# Why does an EUV absorber narrow a trench by 2(h+d) tan θ?

My reflective mask has a TaBN absorber of height $h$ = 60 nm, lit at $\theta$ = 6° and imaged with reduction $M$ = 4. For lines perpendicular to the plane of incidence, I expected a clear space to lose $h\tan\theta$, the shadow of one wall. I am told it loses $2(h+d)\tan\theta$, where $d$ is the depth of an effective mirror plane. Where does the 2 come from, and why does $d$ matter when there is no absorber down there?

## Answer

One slit above a mirror gives this result: the light crosses the slit twice and drifts sideways in between.

**Premises.** Use parallel rays that are straight apart from one specular reflection, with no diffraction or refraction. The absorber is assumed opaque and non-reflecting. It fills $0\le z\le h$ outside a single trench $0<x<w$ running along $y$. The multilayer is replaced by a mirror at $z=-d$, with $d\ge0$. Rays lie in the $xz$ plane and travel towards $+x$ at angle $\theta$ to the normal. Widths are measured along $x$, and ideal projection divides them by $M$.

**Smallest model: one slit, used twice.** Keep just the absorber's top face, a thin screen at $z=h$. Label each ray by the point $u$ where it meets the mirror. At height $z$ it passes through

$$x_\mp(z)=u\mp(z+d)\tan\theta,$$

with the minus sign going down and the plus sign going up.

Let $s=(h+d)\tan\theta$, and let $T(x)$ be 1 inside the slit and 0 outside. The ray's transmission is $T(u-s)\,T(u+s)$. Entry requires $s<u<w+s$, and exit requires $-s<u<w-s$. Both hold for $s<u<w-s$, so the bright width is

$$w_{\rm eff}=\int T(u-s)\,T(u+s)\,du=\max(0,\;w-2s).$$

For $w>2s$ the narrowing is therefore

$$\boxed{\Delta_{\rm mask}=2(h+d)\tan\theta,\qquad \Delta_{\rm wafer}=\frac{2(h+d)\tan\theta}{M}.}$$

The 2 arises because the left edge clips the incoming beam and the right edge clips the outgoing one. The depth enters because the ray keeps drifting below the absorber.

**Comparison with the full absorber.** For a general trench with walls at $x=a(z)$ and $x=b(z)$, a ray survives if $x_-(z)>a(z)$ and $x_+(z)<b(z)$ at every height $0\le z\le h$. The allowed interval of $u$, when it is not empty, has length

$$w_{\rm eff}=\min_z\,[\,b(z)-(z+d)\tan\theta\,]-\max_z\,[\,a(z)+(z+d)\tan\theta\,].$$

For vertical walls, $a=0$ and $b=w$, both extremes lie at $z=h$, giving $w-2s$ again. The slit model thus reproduces the thick absorber exactly: a ray that clears both top edges clears the walls below them.

In a grating, a ray might also enter one trench and leave through another. Its two crossings of $z=0$ are $2d\tan\theta$ apart, so absorber lines at least that wide block this path, and the result carries over.

**Numbers.** Take your height and angle with an assumed mirror depth $d$ = 50 nm. The values belong to this opaque model, not to TaBN as a material.

| Narrowing | Mask (nm) | Wafer (nm) |
|---|---|---|
| From the height, $2h\tan\theta$ | 12.61 | 3.15 |
| From the depth, $2d\tan\theta$ | 10.51 | 2.63 |
| Total | 23.12 | 5.78 |

A trench with $w$ = 100 nm has a bright width of 76.9 nm at the mask. Its geometric image is 19.2 nm wide instead of 25 nm. Widening the trench to 123 nm restores the intended image width.

The narrowing at the mask, $\Delta_{\rm mask}$, is plotted against the mirror depth $d$ for $h$ = 60 nm and $\theta$ = 6°. Even at $d=0$ it is 12.61 nm, twice the one-wall shadow of 6.31 nm, because both edges clip the light. The drift below the absorber then adds to it linearly, with slope $2\tan\theta$, bringing it to 23.12 nm at the assumed depth of 50 nm.

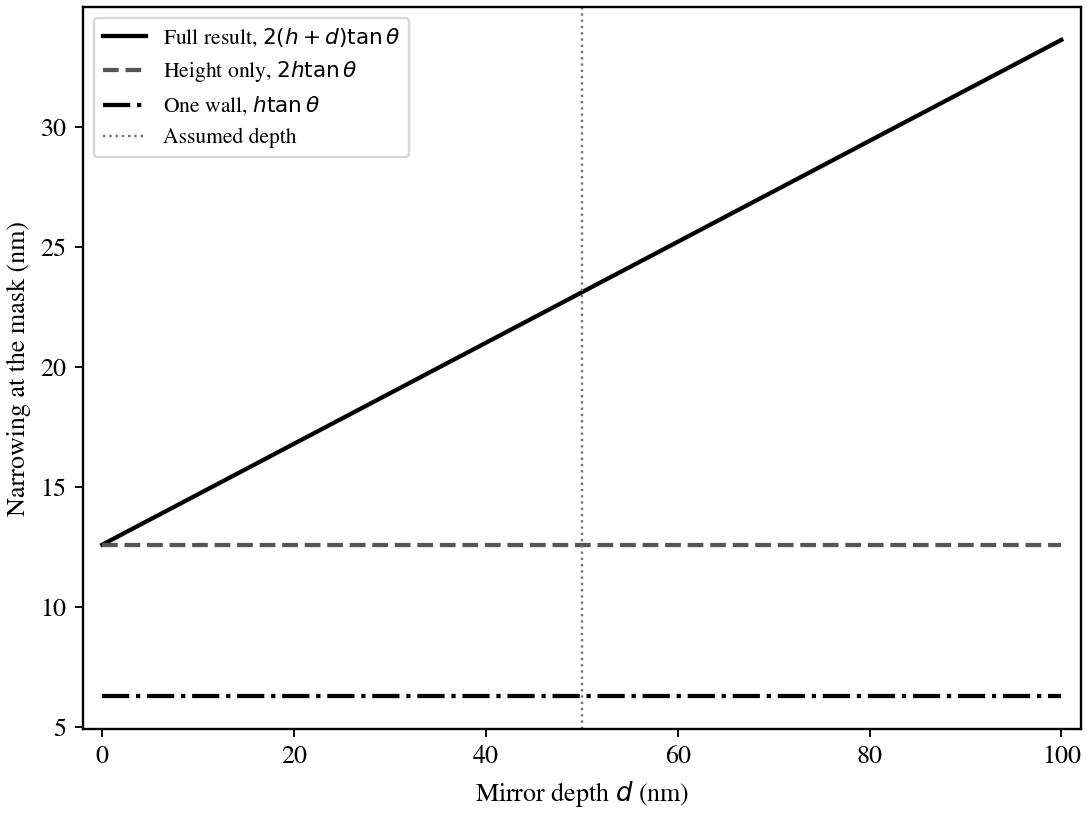

